# Frozen-start write errors from one magnetic mode

**Lecturer:** Take a perpendicular free layer treated as a macrospin, one rigid moment with polar angle $\theta$ and energy $E=E_b\sin^2\theta$. The bit to be overwritten sits in the well at $\theta=0$. Angles are in radians, and $\Delta=E_b/k_BT$. Our cell is at 77 K with $\Delta=$ 200, so $E_b=\Delta k_BT$ is 1.33 eV. The write error rate $W$ is the probability that a pulse fails to switch the cell.

**Student:** A sphere, two wells and a spin torque. Where is the small model in that?

**Lecturer:** Keep one mode: the circular motion of the moment about the pole. Its two coordinates are those of a point in a plane, at distance $r$ from the origin and azimuth $\varphi$. The distance $r$ plays the part of $\theta$. The model has energy $E_br^2$, area element $r\,dr\,d\varphi$ and classical Boltzmann statistics. Compared with the sphere, $\sin\theta$ has been replaced by $\theta$ in the energy and in the area element.

## The starting angle

**Student:** The energy is lowest at $r=0$. Then why isn't $r=0$ the most probable starting distance?

**Lecturer:** Because a ring of radius $r$ has area $2\pi r\,dr$, which vanishes at the origin. The Boltzmann factor is largest there, but the density of $r$ is the product of the two:

$$p(r)=\frac{r\,e^{-\Delta r^2}}{\int_0^\infty r'e^{-\Delta r'^2}dr'}=2\Delta\,r\,e^{-\Delta r^2}.$$

The integral in the denominator equals $1/(2\Delta)$. Setting $p'(r)=0$ puts the maximum at $r=1/\sqrt{2\Delta}$, which is 0.0500 rad here.

**Student:** And the probability of starting beyond some distance $x$?

**Lecturer:** Put $u=r^2$, so that $du=2r\,dr$. The density of $u$ is $\Delta e^{-\Delta u}$, a plain exponential, and

$$P(r_0>x)=\int_{x^2}^{\infty}\Delta e^{-\Delta u}\,du=e^{-\Delta x^2}.$$

In this model that holds for every $\Delta>0$ and every $x\ge0$. The mean of $r_0^2$ is $1/\Delta$, so the root-mean-square starting angle is 0.0707 rad, or 4.05 degrees.

## The pulse

**Student:** That is a resting cell. A write error needs a pulse.

**Lecturer:** Write the point as a complex amplitude $a=re^{i\varphi}$. During the pulse the spin torque outweighs the damping, and the model takes

$$\frac{da}{dt}=\left(\frac1\tau+i\omega\right)a,\qquad |a(t)|=r_0\,e^{t/\tau}.$$

The precession frequency $\omega$ turns the phase and drops out of the modulus. I use an assumed growth time $\tau=$ 1 ns. The mode has no second well, so reversal enters as a rule: the cell counts as switched if $|a|>a_c$ at the end of the pulse, with an assumed threshold $a_c=$ 0.5 rad.

**Student:** So for a pulse of length $t_p$, the start decides everything?

**Lecturer:** Yes, because this equation contains no noise. That is the meaning of "frozen start": the thermal distribution is sampled once, when the pulse begins, and the motion afterwards is deterministic. Switching requires

$$r_0>q,\qquad q=a_c\,e^{-t_p/\tau}.$$

An error is the complementary event, so

$$W=P(r_0\le q)=1-e^{-\Delta q^2}.$$

**Student:** For small $q$ I would replace this by $\Delta q^2$.

**Lecturer:** Check which quantity has to be small. With $y=\Delta q^2$, the exponential obeys

$$y-\frac{y^2}{2}\le 1-e^{-y}\le y\qquad(y\ge0).$$

The condition is therefore $\Delta q^2\ll1$. For a pulse of 2 ns, $q$ is 0.0677 rad, yet $\Delta q^2$ is 0.916. The short form would give that value as the error rate, while the closed form gives 0.600.

## Back to the sphere

**Student:** You replaced $\sin\theta$ by $\theta$ twice. Why should I trust the result for the actual macrospin?

**Lecturer:** Let us restore both sines. The cell starts in thermal equilibrium within its own well, $0\le\theta_0\le\pi/2$, and we keep the same threshold $q$, now on $\theta_0$. With $w=\sin^2\theta$ we have $\sin\theta\,d\theta=dw/(2\sqrt{1-w})$, so

$$W_{\rm sphere}=\frac{\displaystyle\int_0^{\sin^2q}\frac{e^{-\Delta w}}{\sqrt{1-w}}\,dw}{\displaystyle\int_0^1\frac{e^{-\Delta w}}{\sqrt{1-w}}\,dw}.$$

Three differences from the mode remain: the factor $1/\sqrt{1-w}$, the limit $\sin^2q$ in place of $q^2$, and the upper limit $1$ in place of $\infty$ in the denominator.

**Student:** That factor diverges at $w=1$.

**Lecturer:** The divergence is integrable and sits where the Boltzmann factor is smallest. After multiplication by $\Delta$, the part of the denominator with $w>1/2$ is at most $\sqrt2\,\Delta e^{-\Delta/2}$, which falls faster than any power of $1/\Delta$. In the rest, set $s=\Delta w$ and expand at fixed $y=\Delta q^2$:

$$\frac1{\sqrt{1-w}}=1+\frac{s}{2\Delta}+\dots,\qquad \Delta\sin^2q=y-\frac{y^2}{3\Delta}+\dots$$

Multiplied by $\Delta$, the numerator becomes

$$1-e^{-y}-\frac{y^2e^{-y}}{3\Delta}+\frac{1-(1+y)e^{-y}}{2\Delta}+\dots$$

and the denominator becomes $1+1/(2\Delta)+\dots$. Dividing gives

$$W_{\rm sphere}=1-e^{-y}-\frac{e^{-y}}{\Delta}\left(\frac y2+\frac{y^2}{3}\right)+O(\Delta^{-2}).$$

As $\Delta\to\infty$ at fixed $\Delta q^2$, the sphere gives the mode's result. This is the general statement for $\Delta\gg1$: $P(\theta_0>x)\simeq e^{-\Delta x^2}$, taken at fixed $\Delta x^2$.

**Student:** Our $\Delta$ is finite. Show me numbers.

**Lecturer:** Here are four pulse lengths. The last column integrates the sphere's distribution numerically, without the expansion.

| $t_p$ (ns) | $q$ (rad) | $\Delta q^2$ | $W$, one mode | $W_{\rm sphere}$ |
|---|---|---|---|---|
| 2 | 0.0677 | 0.9158 | 0.5998 | 0.5983 |
| 4 | 0.00916 | 0.01677 | 0.01663 | 0.01659 |
| 6 | 0.00124 | 3.072 × 10⁻⁴ | 3.072 × 10⁻⁴ | 3.064 × 10⁻⁴ |
| 8 | 1.68 × 10⁻⁴ | 5.627 × 10⁻⁶ | 5.627 × 10⁻⁶ | 5.613 × 10⁻⁶ |

In every row the sphere and the mode differ by a relative amount below $1/\Delta$. In the first row the difference $W-W_{\rm sphere}$ is 0.00148, and the first-order formula gives 0.00148. For $y\to0$ the formula reduces to $W_{\rm sphere}/W\to1-1/(2\Delta)$, which is 0.99750; the last row of the table has the ratio 0.99749.

## What cooling does

**Student:** Cooling reduces thermal motion. Shouldn't a cold cell make fewer write errors?

**Lecturer:** Look at the sign. At fixed $q$,

$$\frac{\partial W}{\partial\Delta}=q^2e^{-\Delta q^2}>0.$$

In the frozen-start model thermal motion supplies the initial tilt that the torque amplifies. A colder cell starts closer to the pole, where more starts fall below $q$.

Compare the same model at 300 K, assuming that $E_b$, $\tau$ and $a_c$ do not change with temperature. Then $\Delta$ is 51.3. A pulse of 6 ns gives an error rate of 7.88 × 10⁻⁵ there and 3.07 × 10⁻⁴ at 77 K.

**Student:** How much longer must the cold pulse be to make up for that?

**Lecturer:** Solve $W=\varepsilon$ for the pulse length:

$$t_p=\frac{\tau}{2}\ln\frac{\Delta a_c^2}{-\ln(1-\varepsilon)}.$$

For a target $\varepsilon=$ 10⁻⁶, the cold cell needs 8.86 ns. At a fixed target, changing $\Delta$ shifts the pulse length by $(\tau/2)\ln(\Delta_{\rm cold}/\Delta_{\rm warm})$. With $E_b$ fixed this is $(\tau/2)\ln(T_{\rm warm}/T_{\rm cold})$, an extra 0.680 ns.

The cold curve lies to the right of the warm one by the same 0.680 ns at every error rate, including the target $\varepsilon$, which is marked by the horizontal line. Both curves show the frozen-start $W$ of the single mode against pulse length, at 77 K and 300 K, with $E_b=$ 1.33 eV, $\tau=$ 1 ns and $a_c=$ 0.5 rad held fixed. For short pulses both level off towards $W=1$, and for long ones they fall as straight lines on the logarithmic scale.

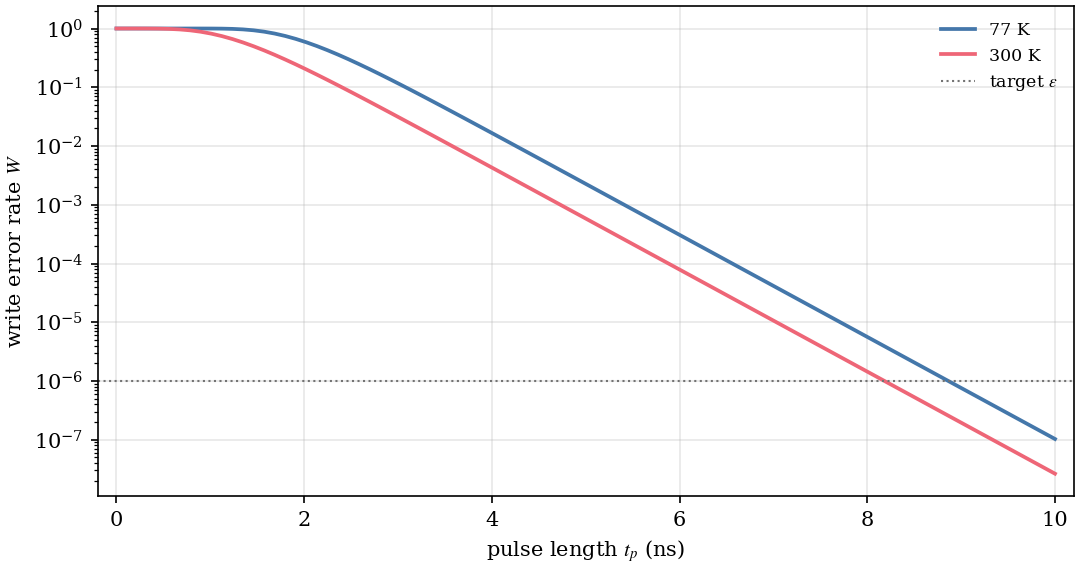

## Letting the noise back in

**Student:** My last objection is the frozen noise. The bath that tilted the moment before the pulse does not vanish when the current comes on.

**Lecturer:** The same mode can answer that. Add isotropic Gaussian white noise to the equation for $a$, and let $V=\langle|a|^2\rangle$. Before the pulse the amplitude decays with a damping time $\tau_d$, and

$$\frac{dV}{dt}=-\frac{2}{\tau_d}V+N.$$

Equilibrium has $V=1/\Delta$, which fixes the noise strength as $N=2/(\Delta\tau_d)$. Assume that the pulse leaves $N$ unchanged. During the pulse $dV/dt=(2/\tau)V+N$, with $V(0)=1/\Delta$, so

$$V(t_p)=\frac{e^{2t_p/\tau}}{\Delta}\,g,\qquad g=1+\frac{\tau}{\tau_d}\left(1-e^{-2t_p/\tau}\right).$$

**Student:** But now a single start no longer has a definite outcome.

**Lecturer:** Right, so we use the distribution at the end of the pulse. The equation is linear and the noise is Gaussian and isotropic, so $a$ remains an isotropic Gaussian variable with zero mean. Its squared modulus is exponentially distributed with mean $V$. With the switching rule applied at the end of the pulse,

$$W_{\rm noise}=1-e^{-a_c^2/V(t_p)}=1-e^{-\Delta q^2/g}.$$

**Student:** Since $g>1$ for any pulse of nonzero length, the noise lowers the error rate?

**Lecturer:** In this model, yes: the frozen-start value is an upper bound. With an assumed damping time $\tau_d=$ 4 ns and a pulse of 8 ns, $g$ is 1.25. The error rate is 4.50 × 10⁻⁶ with noise and 5.63 × 10⁻⁶ with a frozen start. Neglecting the noise is justified when $\tau/\tau_d\ll1$, for then $g\to1$.

**Student:** Then I can state the result with its premises. For a classical macrospin in equilibrium in one well, with $\Delta\gg1$, the starting angle obeys $P(\theta_0>x)\simeq e^{-\Delta x^2}$. If the pulse adds no noise and switching requires $\theta_0>q$, the write error rate is $1-e^{-\Delta q^2}$, which becomes $\Delta q^2$ when $\Delta q^2\ll1$.

**Lecturer:** And for the single mode, the two exponential formulas hold without the condition on $\Delta$.